# Instability of cubic Ge-Sb-Te towards layered vacancies

## Statement

In cubic Ge-Sb-Te, let a fraction $c$ of the sites of the fcc cation sublattice be vacant, with $0<c<1$. Let two vacancies interact with energy $V_1$ as nearest neighbours and $V_2$ as second neighbours on that sublattice, where a positive energy means repulsion. Suppose

$$V_2>0,\qquad -V_2<V_1<2V_2 .$$

Then, in mean-field theory at fixed mean composition:

1. The uniform distribution of vacancies is a local minimum of the free energy for $T>T_0$ and is not one for $T<T_0$, where
$$\boxed{k_BT_0=6V_2\,c(1-c)} .$$
2. The concentration waves that first lose stability on cooling are the four waves at the L points of the Brillouin zone. Each is an alternation of vacancy-rich and vacancy-poor planes normal to one body diagonal of the cubic cell.
3. Among states with one such alternation, the uniform state has the lowest free energy for $T\ge T_0$. For $T<T_0$ a layered state has the lowest free energy, and its amplitude grows continuously from zero.

The temperature $T_0$ is a limit of local stability. The pair energies $V_1$ and $V_2$ do not by themselves select the layers: Step 7 gives a combination of all four waves with the same mean-field free energy.

## Premises and conventions

**Lattice.** The structure is a rocksalt lattice with cubic lattice parameter $a$. Te fills the anion sublattice. Each cation site is either occupied or vacant, and Ge and Sb are treated as one species. The cation sites are
$$\mathbf R=\tfrac a2(n_1,n_2,n_3),\qquad n_1+n_2+n_3\ \text{even}.$$
A site has twelve nearest neighbours, at displacements of the type $\tfrac a2(\pm1,\pm1,0)$, and six second neighbours, at displacements of the type $a(\pm1,0,0)$.

**Energy.** Let $n_i=1$ if site $i$ is vacant and $n_i=0$ if it is occupied. Suppose a pair of sites has energy $\varepsilon_{vv}$, $\varepsilon_{vo}$ or $\varepsilon_{oo}$ according to whether two, one or none of its sites are vacant. Its energy is then
$$\varepsilon_{oo}+(\varepsilon_{vo}-\varepsilon_{oo})(n_i+n_j)+(\varepsilon_{vv}+\varepsilon_{oo}-2\varepsilon_{vo})\,n_in_j .$$
At fixed composition the first two terms sum to a constant over the crystal. The bracket before $n_in_j$ is the pair energy $V_{ij}$, equal to $V_1$ for nearest neighbours, $V_2$ for second neighbours and zero beyond. Up to the constant,
$$E=\tfrac12\sum_{i,j}V_{ij}\,n_in_j .$$

**Mean field.** The occupations of different sites are taken as statistically independent, with mean values $c_i=\langle n_i\rangle$. The mean composition is fixed: $\sum_i c_i=Nc$ for $N$ sites.

**Boundary conditions.** The crystal is periodic and its size is compatible with the L waves. Wavevectors are written $\mathbf q$.

## Step 1: free energy

Independence gives $\langle n_in_j\rangle=c_ic_j$ for $i\ne j$. The entropy of a site that is vacant with probability $c_i$ is $-k_Bf(c_i)$, with
$$f(x)=x\ln x+(1-x)\ln(1-x).$$
Entropies of independent sites add, so
$$F=\tfrac12\sum_{i,j}V_{ij}c_ic_j+k_BT\sum_i f(c_i).$$

## Step 2: expansion about the uniform state

Put $c_i=c+\delta_i$. The fixed composition requires $\sum_i\delta_i=0$. The sum $\sum_jV_{ij}$ is the same for every site, so the terms linear in $\delta_i$ are
$$\Big(c\sum_jV_{ij}+k_BTf'(c)\Big)\sum_i\delta_i=0 .$$
The uniform state is therefore stationary at every temperature. Differentiating $f$ twice gives
$$f''(c)=\frac1c+\frac1{1-c}=\frac1{c(1-c)},$$
and the second-order change of $F$ is
$$F_2=\tfrac12\sum_{i,j}V_{ij}\delta_i\delta_j+\frac{k_BT}{2c(1-c)}\sum_i\delta_i^2 .$$

Write the deviations as waves,
$$\delta_i=\sum_{\mathbf q}\hat\delta_{\mathbf q}\,e^{i\mathbf q\cdot\mathbf R_i},\qquad V(\mathbf q)=\sum_{\mathbf r}V(\mathbf r)\cos(\mathbf q\cdot\mathbf r),$$
where $\mathbf r$ runs over the neighbour displacements. The sine terms cancel because $\mathbf r$ and $-\mathbf r$ both occur. Orthogonality of the waves on the periodic crystal gives
$$\frac{F_2}{N}=\frac12\sum_{\mathbf q\ne0}\left[V(\mathbf q)+\frac{k_BT}{c(1-c)}\right]|\hat\delta_{\mathbf q}|^2 .$$
The term $\mathbf q=0$ is absent because the composition is fixed. The waves are decoupled at this order, so stability is decided by the smallest value of $V(\mathbf q)$.

## Step 3: the pair energy as a function of wavevector

Define
$$A=\cos\frac{q_xa}2,\qquad B=\cos\frac{q_ya}2,\qquad C=\cos\frac{q_za}2 .$$
The four nearest neighbours in the $xy$ plane contribute
$$2V_1\left[\cos\frac{(q_x+q_y)a}{2}+\cos\frac{(q_x-q_y)a}{2}\right]=4V_1AB,$$
and the other two planes give $4V_1BC$ and $4V_1CA$. The two second neighbours along $x$ contribute $2V_2\cos q_xa=2V_2\left(2\cos^2\frac{q_xa}2-1\right)$, and similarly for $y$ and $z$. Hence
$$V(\mathbf q)=-6V_2+4Q,\qquad Q=V_2(A^2+B^2+C^2)+V_1(AB+BC+CA).$$

## Step 4: location of the minimum

The quadratic form can be rearranged as
$$Q=\frac{V_2+V_1}{3}(A+B+C)^2+\frac{2V_2-V_1}{6}\left[(A-B)^2+(B-C)^2+(C-A)^2\right].$$
To check this, expand the right-hand side. The coefficient of $A^2+B^2+C^2$ is
$$\frac{V_2+V_1}3+\frac{2V_2-V_1}3=V_2,$$
and that of $AB+BC+CA$ is
$$\frac{2(V_2+V_1)}3-\frac{2V_2-V_1}3=V_1 .$$

For $-V_2<V_1<2V_2$ both prefactors are positive. Thus $Q\ge0$, and $Q=0$ requires $A=B=C$ together with $A+B+C=0$, that is, $A=B=C=0$. This means
$$\mathbf q=\frac{\pi}{a}(m_1,m_2,m_3),\qquad m_1,m_2,m_3\ \text{odd}.$$

The reciprocal lattice of the cation sublattice consists of the vectors $\frac{2\pi}a(h,k,l)$ with $h,k,l$ all even or all odd. Modulo these vectors, the minima reduce to four L points:
$$\mathbf L_1=\frac\pi a(1,1,1),\quad \mathbf L_2=\frac\pi a(-1,1,1),\quad \mathbf L_3=\frac\pi a(1,-1,1),\quad \mathbf L_4=\frac\pi a(1,1,-1).$$
At each of them
$$V(\mathbf L)=-6V_2 .$$

The stated interval is sharp in a large crystal. If $V_1>2V_2$, the choice $(A,B,C)=(t,-t,0)$ with small $t\neq0$ gives $Q=t^2(2V_2-V_1)<0$. If $V_1<-V_2$, the choice $(t,t,t)$ gives $Q=3t^2(V_2+V_1)<0$. In both cases a wave away from L has a lower pair energy. At either end of the interval the corresponding choice gives $Q=0$, so the L points are no longer the unique minima.

## Step 5: the L wave is a stack of alternating planes

For $\mathbf L_1$ and a cation site $\mathbf R$,
$$\mathbf L_1\cdot\mathbf R=\pi m,\qquad m=\frac{n_1+n_2+n_3}{2}.$$
The integer $m$ numbers successive cation planes normal to $\mathbf L_1$. The wave is therefore
$$c_i=c+\eta(-1)^m,$$
with occupations $c+\eta$ and $c-\eta$ on alternate planes. The other three L points give the same pattern along the other three body diagonals.

Counting neighbours confirms the energy. Of the twelve nearest neighbours of a site, six lie in its own plane and six in the two adjacent planes. Their deviations cancel, which removes $V_1$. All six second neighbours lie in the adjacent planes and have the opposite deviation. Hence
$$\sum_jV_{ij}\delta_j=-6V_2\,\delta_i ,$$
in agreement with $V(\mathbf L)$. Layering lowers the energy because it places second neighbours, which repel each other as vacancies, on planes of opposite type.

## Step 6: onset and growth of the layers

**Onset.** By Steps 2 and 4, every coefficient in $F_2$ satisfies
$$V(\mathbf q)+\frac{k_BT}{c(1-c)}\ \ge\ \frac{k_BT}{c(1-c)}-6V_2 ,$$
with equality at the L points. For $k_BT>6V_2c(1-c)$ all coefficients are positive, so the uniform state is a local minimum. For $k_BT<6V_2c(1-c)$ the L coefficients are negative, and an arbitrarily small L wave lowers the free energy. This proves parts 1 and 2 of the statement.

**Finite amplitude.** In a layered state of amplitude $\eta$, half the sites have occupation $c+\eta$ and half have $c-\eta$. Relative to the uniform state, the free energy per cation site is
$$g(\eta)=-3V_2\eta^2+k_BT\,s(\eta),\qquad s(\eta)=\tfrac12\left[f(c+\eta)+f(c-\eta)\right]-f(c),$$
for $|\eta|\le\eta_m=\min(c,1-c)$. The odd terms of the Taylor series cancel in $s$:
$$s=\sum_{k\ge1}\frac{f^{(2k)}(c)}{(2k)!}\,\eta^{2k},\qquad f^{(2k)}(c)=(2k-2)!\left[\frac1{c^{2k-1}}+\frac1{(1-c)^{2k-1}}\right]>0 .$$
The series converges for $|\eta|<\eta_m$. As a function of $u=\eta^2$, $s$ is strictly convex. Its slope $ds/du$ rises continuously from $\frac1{2c(1-c)}$ at $u=0$ and diverges as $|\eta|\to\eta_m$, because $f'$ diverges at occupations 0 and 1.

A minimum at $u>0$ requires
$$\frac{ds}{du}=\frac{3V_2}{k_BT}.$$
For $T\ge T_0$ the right-hand side does not exceed the initial slope. There is then no solution with $u>0$, and $g$ is smallest at $\eta=0$. For $T<T_0$ there is one solution, and strict convexity makes it the minimum. Since $ds/du$ is continuous and strictly increasing, this solution tends to $u=0$ as $T\to T_0$ from below and grows on cooling. This proves part 3.

Written out with $f'(x)=\ln\frac{x}{1-x}$, the condition $dg/d\eta=0$ for the layered state is
$$6V_2\,\eta=\frac{k_BT}{2}\,\ln\frac{(c+\eta)(1-c+\eta)}{(c-\eta)(1-c-\eta)} .$$
For small $\eta$ the logarithm is $2\eta/[c(1-c)]$ to first order, which returns the boxed result.

## Step 7: what the pair energies leave undecided

Let $\sigma_p(\mathbf R)=\cos(\mathbf L_p\cdot\mathbf R)$ for $p=1,\dots,4$. On cation sites each $\sigma_p$ is $+1$ or $-1$. The sum $\mathbf L_1+\mathbf L_2+\mathbf L_3+\mathbf L_4=\frac{2\pi}a(1,1,1)$ is a reciprocal lattice vector, so $\sigma_1\sigma_2\sigma_3\sigma_4=1$ on every site. Consider
$$\delta=\frac\eta2\left(\sigma_1+\sigma_2+\sigma_3-\sigma_4\right).$$
The four signed terms in the bracket have product $-1$, so one or three of them are negative. Two terms of opposite sign cancel and the other two are equal. Hence $\delta=\pm\eta$ on every site. Its mean is zero, so each sign occurs on half the sites.

The entropy therefore equals that of the layered state with the same $\eta$. The pattern contains four L waves of amplitude $\pm\eta/2$, whose squares sum to $\eta^2$, so its pair energy is also $-3V_2\eta^2$ per site. The two patterns have equal mean-field free energy at every $T$ and $\eta$. A preference for layers over this pattern requires a contribution that is absent from the premises. The onset temperature $T_0$ is the same for both.

## Dependence on composition

For $(\mathrm{GeTe})_m(\mathrm{Sb_2Te_3})_n$ there are $m+3n$ Te atoms and equally many cation sites. Of these, $m+2n$ are occupied and $n$ are vacant. Therefore
$$c=\frac{n}{m+3n},\qquad k_BT_0=6V_2\,\frac{n(m+2n)}{(m+3n)^2}.$$
Along this series $c$ is at most one third, and $c(1-c)$ increases with $c$ below $\frac12$. At fixed $V_2$ the onset temperature is thus highest for $m=0$, which is $\mathrm{Sb_2Te_3}$.

## Numerical illustration: cubic Sb₂Te₃

For $m=0$ one cation site in three is vacant, so $c$ is one third.

Take a model with assumed pair energies $V_1=$ 20 meV and $V_2=$ 40 meV. They satisfy $-V_2<V_1<2V_2$, so the L waves are the first to become unstable. The model gives

$$k_BT_0=53.3\ \text{meV},\qquad T_0=619\ \text{K}.$$

At 500 K, which is below $T_0$, the condition for the layered state in Step 6 has the solution $\eta=$ 0.258. The vacancy fractions on alternate cation planes are then:

| Plane | Vacancy fraction |
|---|---|
| vacancy-rich, $c+\eta$ | 0.591 |
| vacancy-poor, $c-\eta$ | 0.0757 |

The layered state lies 0.891 meV per cation site below the uniform state in free energy. These values belong to the model with the assumed pair energies.

The vacancy-poor planes, left of the mean fraction $c$, and the vacancy-rich planes, right of it, approach each other in composition on heating and become equal at $T_0$. The curve gives the temperature at which a plane of the layered state has the vacancy fraction on the horizontal axis, with $c$ fixed at one third and $V_2$ at 40 meV. The line at 500 K cuts it at the two fractions in the table.

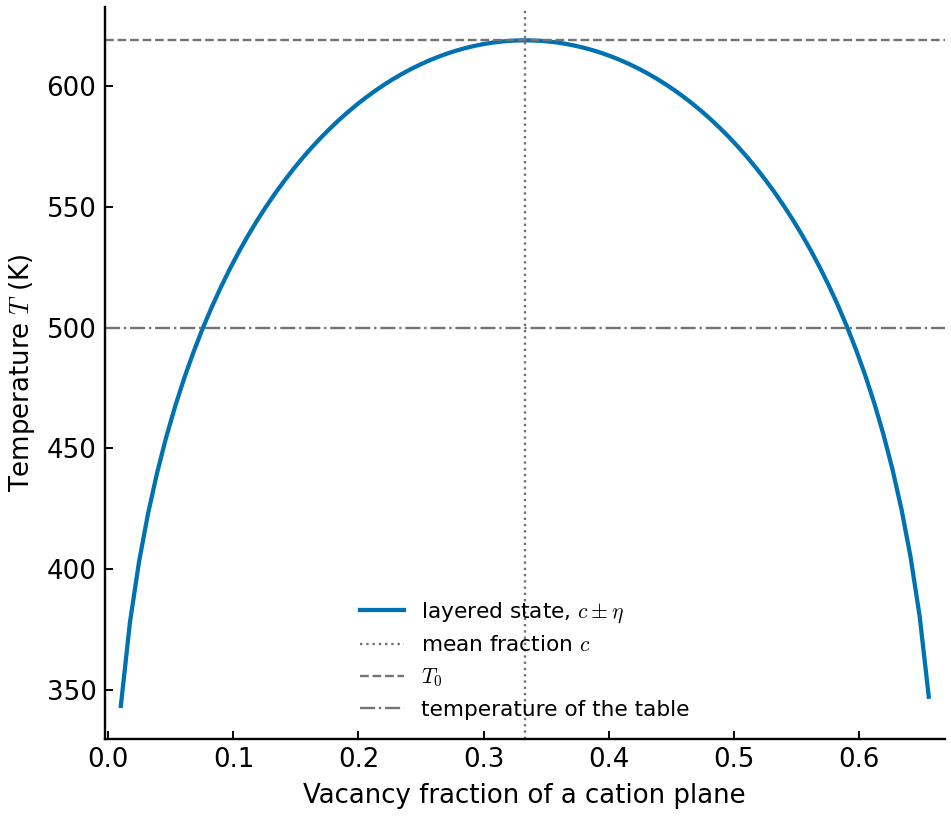

